# Appendix: Reverse leakage by thermionic-field emission, and where the image force enters

## Model and conventions

A nickel contact on bulk n-type GaN is modelled under reverse bias, with interface fields from 1.0 to 2.5 MV/cm. The field magnitude $F>0$ is taken as uniform along the tunnelling path. The coordinate $x$ runs from the metal into the semiconductor, and energies $E$ are counted from the metal Fermi level. The barrier height $\phi$ is an energy and refers to the barrier before image lowering. The depth of a level below this height is $\varepsilon=\phi-E$.

The temperature is 500 K. The barrier height of 1.0 eV and the isotropic effective mass $m^*$ of 0.2 electron masses are assumed parameters, so the currents below belong to the model. The permittivity $\epsilon_s$ is treated as isotropic, with the static dielectric constant 10.4 of GaN parallel to the c axis (compiled value for 300 K, Ioffe Institute), and is kept unchanged at the model temperature.

Electrons returning from the semiconductor are left out. With conserved transverse momentum the current density is

$$J=\frac{A^*T}{k}\int P(E)\,\ln\!\left(1+e^{-E/kT}\right)dE,\qquad A^*=\frac{4\pi q m^*k^2}{h^3}.$$

Below the barrier top the WKB probability is $P=e^{-S}$, with

$$S=\frac{2\sqrt{2m^*}}{\hbar}\int\sqrt{U(x)-E}\;dx$$

taken between the turning points. Above the top, $P=1$. Two abbreviations recur:

$$\varepsilon_0=\frac{(q\hbar F)^2}{8m^*(kT)^2},\qquad \Delta=\sqrt{\frac{q^3F}{4\pi\epsilon_s}}.$$

## Wrong attempt

**This section contains an error, and its final formula is wrong.**

For the triangular barrier $U=\phi-qFx$, thermionic-field emission replaces $\phi$ in the Boltzmann exponent by $\phi-\varepsilon_0/3$. This part is correct and is derived below.

The image force adds $-q^2/(16\pi\epsilon_s x)$ to the potential energy. The sum $qFx+q^2/(16\pi\epsilon_s x)$ has its minimum at $x_m=\Delta/(2qF)$, where it equals $\Delta$. The top of the barrier therefore lies at $\phi-\Delta$. This is also correct.

The attempt now subtracts both terms from the barrier height:

$$J_{\text{wrong}}=\frac{A^*Tq\hbar F}{k}\sqrt{\frac{\pi}{2m^*kT}}\;\exp\!\left[-\frac{\phi-\Delta-\varepsilon_0/3}{kT}\right].$$

At 1.0 MV/cm the two subtracted terms are $\Delta=$ 0.118 eV and $\varepsilon_0/3=$ 0.0855 eV. The wrong current density is 0.483 A/cm².

## The symptom

The temperature slope of the exponent reveals the level at which the current flows. Let $\beta=1/kT$. In the Boltzmann regime the leading exponent is the maximum over $\varepsilon$ of

$$-\beta(\phi-\varepsilon)-S(\varepsilon).$$

Since $S$ does not depend on $\beta$, and the derivative with respect to $\varepsilon$ vanishes at the maximum, the slope of this exponent with respect to $\beta$ is minus the energy of the emission level. This holds for any barrier shape that has such a maximum.

The exponent of the wrong formula is $-\beta(\phi-\Delta)+(q\hbar F)^2\beta^3/(24m^*)$. Its slope places the emission level at $\phi-\Delta-\varepsilon_0$, which is 0.626 eV at 1.0 MV/cm.

Direct maximisation of $\varepsilon/kT-S(\varepsilon)$ on the image-rounded barrier places it at 0.765 eV. Without the image force it lies at $\phi-\varepsilon_0=$ 0.743 eV. The image force thus moves the emission level slightly upwards in this case, whereas the wrong formula moves it down by the whole of $\Delta$.

## The faulty line

The fault is the replacement $\phi\to\phi-\Delta$ inside the result for the triangle. It describes a different barrier,

$$U_{\text{wrong}}(x)=\phi-\Delta-qFx,$$

which is lowered by $\Delta$ at every $x$. The image-rounded barrier is

$$U(x)=\phi-qFx-\frac{q^2}{16\pi\epsilon_s x}.$$

Their difference is $U-U_{\text{wrong}}=\Delta-q^2/(16\pi\epsilon_s x)$. It is positive for $x>x_m/2$, so beyond half the distance to the maximum the electron meets a higher barrier than the wrong formula supposes.

At depth $\varepsilon_0$ the electron leaves the rounded barrier at

$$x_+=\frac{\varepsilon_0+\sqrt{\varepsilon_0^2-\Delta^2}}{2qF}.$$

At 1.0 MV/cm this exit point is 2.42 nm from the metal. The image term there is 0.0143 eV, whereas the top is lowered by $\Delta=$ 0.118 eV. The lowering of the top is therefore not the lowering felt along the tunnelling path.

The potential energy of the electron is plotted against the distance $x$ from the metal for the triangular, the image-rounded and the wrong barrier, with $F=$ 1.0 MV/cm, $\phi=$ 1.0 eV and a dielectric constant of 10.4 held fixed. The horizontal line marks the level $\phi-\varepsilon_0$ for 500 K and an effective mass of 0.2 electron masses. Towards the exit the rounded barrier approaches the triangle, whereas the wrong barrier stays lower by $\Delta$ throughout and lets the electron out much closer to the metal.

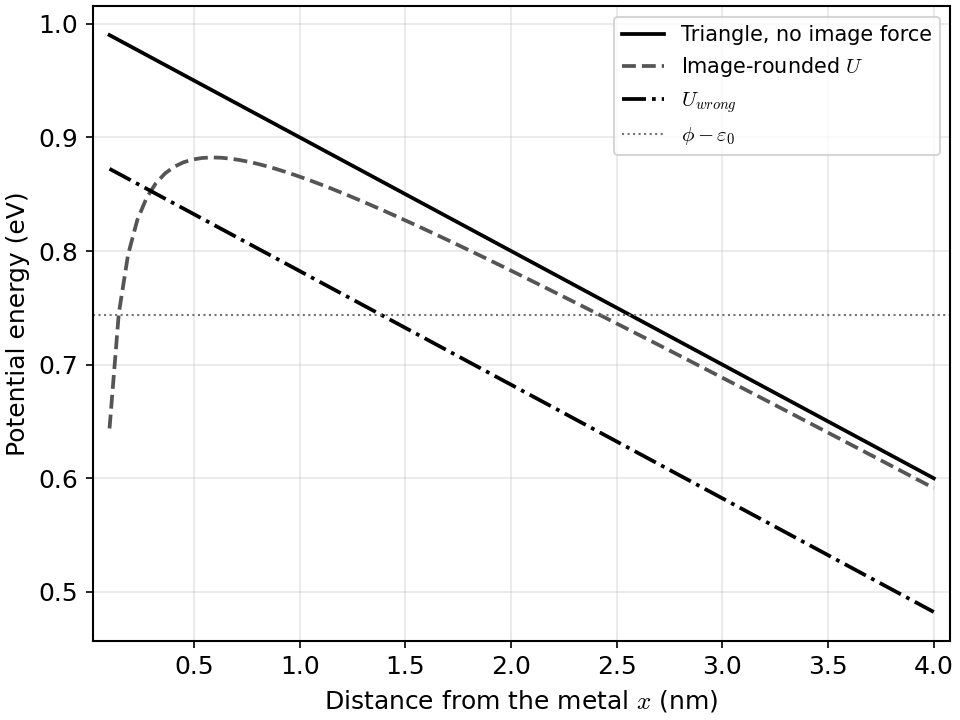

## Mended derivation

### The triangular barrier

For $U=\phi-qFx$ the turning points are $0$ and $\varepsilon/(qF)$, and the WKB integral gives

$$S_0(\varepsilon)=\frac{4\sqrt{2m^*}}{3q\hbar F}\,\varepsilon^{3/2}.$$

If the emitting levels lie far enough above the Fermi level, $\ln(1+e^{-E/kT})$ may be replaced by $e^{-E/kT}$. The integrand then becomes $e^{-\phi/kT}e^{g(\varepsilon)}$ with $g=\varepsilon/kT-S_0(\varepsilon)$. The condition $g'=0$ reads

$$\frac{1}{kT}=\frac{2\sqrt{2m^*\varepsilon}}{q\hbar F},$$

which is solved by $\varepsilon=\varepsilon_0$. At this depth

$$S_0(\varepsilon_0)=\frac{2\varepsilon_0}{3kT},\qquad g(\varepsilon_0)=\frac{\varepsilon_0}{3kT},\qquad g''(\varepsilon_0)=-\frac{1}{2kT\varepsilon_0}.$$

The peak is approximated by a Gaussian of standard deviation $\sqrt{2kT\varepsilon_0}$, extended over all $\varepsilon$. Its integral contributes the factor

$$\sqrt{4\pi kT\varepsilon_0}=q\hbar F\sqrt{\frac{\pi}{2m^*kT}}.$$

The closed formula for the triangular barrier follows:

$$J_0=\frac{A^*Tq\hbar F}{k}\sqrt{\frac{\pi}{2m^*kT}}\;\exp\!\left\{-\frac{1}{kT}\left[\phi-\frac{(q\hbar F)^2}{24m^*(kT)^2}\right]\right\}.$$

The emission depth must stay below $\phi$, which sets the ceiling

$$F<\frac{2kT\sqrt{2m^*\phi}}{q\hbar}.$$

In the model this ceiling is 1.97 MV/cm. At the ceiling the peak sits on the Fermi level, where $\ln(1+e^{-E/kT})$ equals $\ln 2$ and not 1. The Boltzmann replacement thus requires a field sufficiently below the ceiling for the weight of the peak to lie above the Fermi level.

### The image force inside the tunnelling exponent

The image term belongs under the square root of the WKB integral. With $u=qFx/\varepsilon$ and $y=\Delta/\varepsilon$, the exponent becomes

$$S(\varepsilon)=S_0(\varepsilon)\,v(y),\qquad v(y)=\frac32\int_{u_-}^{u_+}\sqrt{1-u-\frac{y^2}{4u}}\;du,$$

where $u_\pm=\tfrac12\left(1\pm\sqrt{1-y^2}\right)$ and $0<y\le1$. In terms of the complete elliptic integrals $K(m)$ and $E(m)$ of parameter $m$,

$$v(y)=\sqrt{1+y}\,\left[E(m)-yK(m)\right],\qquad m=\frac{1-y}{1+y}.$$

Expanding both elliptic integrals about $m=1$, and keeping terms through order $y^2$ including the logarithm, gives

$$v(y)\approx1-\frac38y^2\left(\ln\frac8y+\frac12\right).$$

The image force changes the exponent $g$ by $S_0(1-v)$. To first order in this change, the maximum of $g$ rises by the value of the change at the old maximum $\varepsilon_0$. Written as an effective barrier lowering $\delta$, this is

$$\delta=\frac23\varepsilon_0\left[1-v\!\left(\frac{\Delta}{\varepsilon_0}\right)\right]\approx\frac{\Delta^2}{4\varepsilon_0}\left(\ln\frac{8\varepsilon_0}{\Delta}+\frac12\right).$$

With the Gaussian prefactor kept at its triangular value, the mended result is

$$J=J_0\,e^{\delta/kT}.$$

Its premises are $\Delta<\varepsilon_0<\phi$, a peak whose weight lies mainly between the depths $\Delta$ and $\phi$, and a first-order treatment of the image force. The lowering $\delta$ depends on temperature and mass through $\varepsilon_0$, while $\Delta$ depends on neither. The two mechanisms are therefore coupled, and their separate lowerings cannot be added.

### Numerical check

At 1.0 MV/cm the effective lowering $\delta$ is 0.0453 eV. The triangular formula gives 0.0315 A/cm², and the mended formula gives 0.0902 A/cm².

For comparison, the current integral was evaluated with the full logarithmic supply function and the elliptic form of $v$, down to a depth of 50 $kT$. Levels above the rounded top add $A^*T^2e^{-(\phi-\Delta)/kT}$ in the Boltzmann limit. The result is 0.0836 A/cm², so the mended formula gives 1.08 times the integral. At 1.5 MV/cm the corresponding ratio is 1.03.

## Size of the error

The wrong formula assigns the image force an enhancement factor $e^{\Delta/kT}$. The factor that the model yields is the ratio $R$ of two numerical current integrals, one with the image term and one without it. Both use the full supply function, so $R$ remains defined above the ceiling of the closed formula. For the triangle, the levels above the top add $A^*T^2e^{-\phi/kT}$.

| $F$ (MV/cm) | $\varepsilon_0$ (eV) | $\Delta$ (eV) | Claimed factor $e^{\Delta/kT}$ | Integrated factor $R$ | Overstatement $e^{\Delta/kT}/R$ |
|---:|---:|---:|---:|---:|---:|
| 1.0 | 0.257 | 0.118 | 15.3 | 2.70 | 5.69 |
| 1.5 | 0.577 | 0.144 | 28.4 | 2.32 | 12.2 |
| 2.0 | 1.03 | 0.166 | 47.6 | 2.09 | 22.7 |
| 2.5 | 1.60 | 0.186 | 75.0 | 2.00 | 37.6 |

In the last two rows $\varepsilon_0$ exceeds $\phi$. There it is no longer an emission depth, and the closed formulas for $J_0$ and $J$ do not apply. The last column then measures the error in the image factor alone.

Across the tabulated fields the overstatement rises from a factor of 5.69 to a factor of 37.6. The claimed factor grows with $\Delta$, while the integrated factor contains the image term inside the tunnelling exponent. In the closed formula, $\phi$ must accordingly remain the unlowered barrier height, and the image force enters through $\delta$.